# Carbonate band splitting by surface coordination

A free carbonate unit with threefold symmetry has two in-plane C–O stretching modes of the same frequency. Coordination to a surface can make the three bonds unequal and split this pair. Let $\omega$ be the angular frequency of the degenerate stretch, $k_E$ its force constant, defined below, and $d$ a small change in the force constant of a C–O bond. The result to be derived is

$$
|\Delta\omega| = \frac{\omega\,|d|}{3k_E}
$$

to first order in $d$, both when one bond is changed by $d$ and when two bonds are each changed by $d$. The two cases differ in the order of the modes.

## Premises and conventions

1. The carbonate is planar. Unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ point from carbon to the three oxygens at angles of 120°, so $\mathbf e_i\cdot\mathbf e_j=-\tfrac12$ for $i\neq j$. This geometry is kept when the force constants change.
2. The potential energy is harmonic and depends on the three bond stretches alone. There is no bending force constant and no tension in the bonds at equilibrium.
3. The surface enters through changes in the diagonal C–O force constants. The oxygens have no springs to the surface, and their masses are unchanged.
4. The masses are $m_C$ for carbon and $m_O$ for each oxygen.

With atomic displacements $\mathbf x_C$ and $\mathbf x_i$, the stretches are

$$
s_i=\mathbf e_i\cdot(\mathbf x_i-\mathbf x_C),\qquad V=\tfrac12\,s^{T}Fs .
$$

The unperturbed matrix $F_0$ has $k$ on its diagonal and the stretch–stretch interaction constant $k'$ in every off-diagonal place.

## Equations of motion for the stretches

Write $f_i=(Fs)_i=\partial V/\partial s_i$. Since $s_i$ increases when oxygen $i$ moves along $\mathbf e_i$ and decreases when carbon does, Newton's equations are

$$
m_O\ddot{\mathbf x}_i=-\mathbf e_i f_i,\qquad
m_C\ddot{\mathbf x}_C=\sum_j\mathbf e_j f_j .
$$

Insert both into $\ddot s_i=\mathbf e_i\cdot(\ddot{\mathbf x}_i-\ddot{\mathbf x}_C)$:

$$
\ddot s_i=-\frac{f_i}{m_O}-\sum_j\frac{\mathbf e_i\cdot\mathbf e_j}{m_C}f_j
=-(GFs)_i,\qquad
G_{ij}=\frac{\delta_{ij}}{m_O}+\frac{\mathbf e_i\cdot\mathbf e_j}{m_C}.
$$

The three stretches therefore obey a closed set of equations. A motion with $s=0$ at all times feels no force and cannot oscillate, so every vibration of nonzero frequency appears in this set. For $s(t)=\sigma\cos(\Omega t)$ it becomes

$$
GF\sigma=\lambda\sigma,\qquad \lambda=\Omega^2 .
$$

## Modes of the symmetric carbonate

Use the orthonormal stretch patterns

$$
u_0=\frac{1}{\sqrt3}\begin{pmatrix}1\\1\\1\end{pmatrix},\qquad
u_a=\frac{1}{\sqrt6}\begin{pmatrix}2\\-1\\-1\end{pmatrix},\qquad
u_b=\frac{1}{\sqrt2}\begin{pmatrix}0\\1\\-1\end{pmatrix}.
$$

Both $G$ and $F_0$ have equal diagonal elements and equal off-diagonal elements. For a matrix with diagonal element $\alpha$ and off-diagonal element $\beta$, the pattern $u_0$ has eigenvalue $\alpha+2\beta$. Any pattern whose entries sum to zero has eigenvalue $\alpha-\beta$. In $G$, $\alpha=1/m_O+1/m_C$ and $\beta=-1/(2m_C)$. Hence

$$
G_A=\frac1{m_O},\qquad G_E=\frac1{m_O}+\frac3{2m_C},
$$

$$
k_A=k+2k',\qquad k_E=k-k'.
$$

The label $A$ belongs to $u_0$, and $E$ belongs to $u_a$ and $u_b$. The squared frequencies are

$$
\lambda_A=G_Ak_A,\qquad \lambda_E=G_Ek_E=\omega^2 .
$$

Assume $k_A>0$, $k_E>0$ and $\lambda_E\neq\lambda_A$. The last condition keeps the degenerate pair apart from the symmetric stretch.

## One perturbation that covers both cases

Let the force constant of bond 1 change by $p$, and those of bonds 2 and 3 each change by $q$:

$$
F=F_0+D,\qquad D=\begin{pmatrix}p&0&0\\0&q&0\\0&0&q\end{pmatrix}.
$$

One changed bond means $(p,q)=(d,0)$. Two equally changed bonds mean $(p,q)=(0,d)$.

To work with a symmetric matrix, set $\sigma=G^{1/2}y$. The eigenvalue equation then reads $Hy=\lambda y$ with $H=G^{1/2}FG^{1/2}$. The positive square root $G^{1/2}$ exists because $G_A$ and $G_E$ are positive. It multiplies $u_0$ by $\sqrt{G_A}$ and multiplies $u_a$ and $u_b$ by $\sqrt{G_E}$.

The matrix elements of $D$ follow by direct multiplication:

$$
u_0^TDu_0=\frac{p+2q}{3},\qquad
u_a^TDu_a=\frac{4p+2q}{6}=\frac{2p+q}{3},\qquad
u_b^TDu_b=q,
$$

$$
u_0^TDu_a=\frac{2p-2q}{\sqrt{18}}=\frac{\sqrt2}{3}(p-q),\qquad
u_0^TDu_b=u_a^TDu_b=0 .
$$

The two zeros express a symmetry. Exchange of bonds 2 and 3 leaves $D$ unchanged, keeps $u_0$ and $u_a$, and reverses the sign of $u_b$. The $b$ mode is odd under this exchange and cannot mix with the two even modes.

### The odd mode

Since $u_b$ stands alone, its eigenvalue in the model needs no expansion:

$$
\lambda_b=G_E(k_E+q).
$$

### The even mode

The patterns $u_0$ and $u_a$ give a two-by-two block with elements

$$
H_{00}=G_A\left(k_A+\frac{p+2q}{3}\right),\qquad
H_{aa}=G_E\left(k_E+\frac{2p+q}{3}\right),
$$

$$
H_{0a}=\sqrt{G_AG_E}\,\frac{\sqrt2}{3}(p-q).
$$

Its characteristic equation is $(\lambda-H_{aa})(\lambda-H_{00})=H_{0a}^2$. On the root that tends to $\lambda_E$ as $d\to0$, the factor $\lambda-H_{00}$ tends to $\lambda_E-\lambda_A\neq0$. Dividing by it gives

$$
\lambda_a=H_{aa}+\frac{H_{0a}^2}{\lambda_E-\lambda_A}+O(d^3).
$$

The coupling $H_{0a}$ is of first order in $d$, so mixing with the symmetric stretch changes $\lambda_a$ at second order. To first order,

$$
\lambda_a=\omega^2+G_E\frac{2p+q}{3},\qquad
\lambda_b=\omega^2+G_Eq .
$$

## From squared frequencies to the splitting

For a small shift $w$ of the squared frequency, $\sqrt{\omega^2+w}=\omega+w/(2\omega)+O(w^2)$. Because $\omega^2=G_Ek_E$, the prefactor is $G_E/(2\omega)=\omega/(2k_E)$. Therefore

$$
\omega_a=\omega\left(1+\frac{2p+q}{6k_E}\right),\qquad
\omega_b=\omega\left(1+\frac{q}{2k_E}\right),
$$

and subtraction gives

$$
\boxed{\;\omega_a-\omega_b=\frac{\omega\,(p-q)}{3k_E}\;}
$$

to first order. The masses enter through $\omega$. The two cases are now read off:

| Changed bonds | $(p,q)$ | $\omega_a-\omega$ | $\omega_b-\omega$ | $\omega_a-\omega_b$ |
|---|---|---|---|---|
| bond 1 | $(d,0)$ | $\omega d/(3k_E)$ | $0$ | $+\omega d/(3k_E)$ |
| bonds 2 and 3 | $(0,d)$ | $\omega d/(6k_E)$ | $\omega d/(2k_E)$ | $-\omega d/(3k_E)$ |

The absolute splitting is the same, $\omega|d|/(3k_E)$, and the sign is opposite. For softened bonds, $d<0$, the even mode lies below the odd mode when one bond is changed and above it when two bonds are changed.

The reversal can also be seen in the perturbation itself. Changing bonds 2 and 3 by $d$ equals changing all three bonds by $d$ and then changing bond 1 by $-d$. The uniform part moves both members of the pair together. The remaining part is the one-bond perturbation with its sign reversed.

## What distinguishes the two cases

**Mean shift.** The average of the two frequency shifts is $\omega d/(6k_E)$ for one changed bond and $\omega d/(3k_E)$ for two. The magnitude of the mean shift divided by the splitting is thus $1/2$ in the first case and $1$ in the second. If $\omega$ is known, this ratio separates the cases without knowledge of $d$.

**Direction of the transition dipole.** Suppose that the whole adsorption complex is symmetric under reflection in the carbonate plane and under the reflection that exchanges bonds 2 and 3. The vibrations lie in the carbonate plane, so the first reflection forbids a dipole change normal to that plane. Under the second reflection the even mode is unchanged, and its dipole change must lie along $\mathbf e_1$. The odd mode changes sign, and its dipole change must lie along $\mathbf e_2-\mathbf e_3$, perpendicular to $\mathbf e_1$.

For an upright carbonate with $\mathbf e_1$ along the surface normal, the even mode is therefore polarized along the normal and the odd mode parallel to the surface. With $d<0$, the band polarized along the normal is the lower one for one softened bond and the upper one for two.

## The second-order term

The equality of the two splittings is a first-order statement. The next term follows from the expressions already obtained. Define

$$
x=\frac{d}{k_E},\qquad \eta=\frac{G_Ak_E}{\lambda_E-\lambda_A}.
$$

Division of $\lambda_a$ and $\lambda_b$ by $\omega^2=G_Ek_E$ gives

$$
\frac{\lambda_a}{\omega^2}=1+\frac{2p+q}{3k_E}+\frac{2\eta}{9}\frac{(p-q)^2}{k_E^2}+O(d^3),\qquad
\frac{\lambda_b}{\omega^2}=1+\frac{q}{k_E}.
$$

Apply $\sqrt{1+z}=1+z/2-z^2/8+O(z^3)$ to each. For one changed bond, the second-order part of $\omega_a/\omega$ is $\eta x^2/9-x^2/18$, and $\omega_b$ does not change:

$$
\frac{\omega_a-\omega_b}{\omega}=\frac{x}{3}+\frac{2\eta-1}{18}x^2+O(x^3).
$$

For two changed bonds, the second-order parts are $\eta x^2/9-x^2/72$ for the even mode and $-x^2/8$ for the odd mode:

$$
\frac{\omega_a-\omega_b}{\omega}=-\frac{x}{3}+\frac{1+\eta}{9}x^2+O(x^3).
$$

For $d<0$, the two-bond splitting exceeds the one-bond splitting by $\omega(1+4\eta)x^2/18$ through second order. When $\lambda_E>\lambda_A$, $\eta$ is positive and so is this difference.

## Numerical illustration: a model carbonate on BaO-terminated BaTiO₃

Consider an upright carbonate on a BaO-terminated BaTiO₃ surface. In the one-bond case, oxygen 1 is coordinated to surface barium. In the two-bond case, oxygens 2 and 3 are coordinated to surface barium. The model assigns the same softening to each coordinated C–O bond.

The masses are $m_C=$ 12 amu and $m_O=$ 15.995 amu. The assumed force constants are $k=$ 770 N/m and $k'=$ 140 N/m, and the assumed softening is $|d|=$ 60 N/m with $d<0$. The results below belong to this model.

The force constant of the degenerate stretch is

$$
k_E=k-k'=630\ \text{N/m}.
$$

Wavenumbers are obtained from $\tilde\nu=\Omega/(2\pi c)$, where $c$ is the speed of light. Before coordination, the degenerate stretch lies at

$$
\tilde\nu=\frac{1}{2\pi c}\sqrt{k_E\left(\frac1{m_O}+\frac3{2m_C}\right)}
=1416.0\ \text{cm}^{-1}.
$$

With $|d|/k_E=$ 0.0952, the first-order splitting for either coordination is

$$
|\Delta\tilde\nu|=\frac{\tilde\nu\,|d|}{3k_E}=45.0\ \text{cm}^{-1}.
$$

The table compares the first-order frequencies with those from full diagonalization of the same harmonic model. All entries are in cm⁻¹.

| Softened bonds | Calculation | Even mode, along normal | Odd mode, parallel to surface | Splitting |
|---|---|---|---|---|
| one | first order | 1371.1 | 1416.0 | 45.0 |
| one | full | 1371.6 | 1416.0 | 44.4 |
| two | first order | 1393.5 | 1348.6 | 45.0 |
| two | full | 1394.5 | 1346.9 | 47.6 |

The full splittings lie on either side of the first-order value, with the two-bond splitting the larger. The mode order is reversed in both calculations: the band polarized along the surface normal is the lower one for one softened bond and the upper one for two.

The full splittings for one and two softened bonds are compared with their common first-order value as $|d|$ varies, with $k=$ 770 N/m, $k'=$ 140 N/m and the masses held fixed. All three agree for small softening. As $|d|$ grows, the two-bond splitting rises above the first-order line, while the one-bond splitting falls below it by a smaller amount.

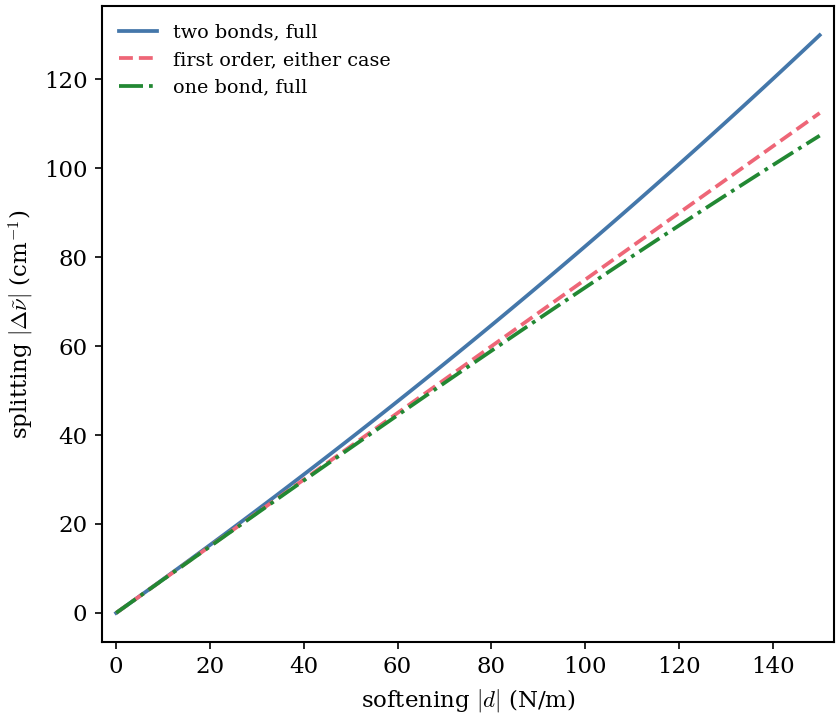

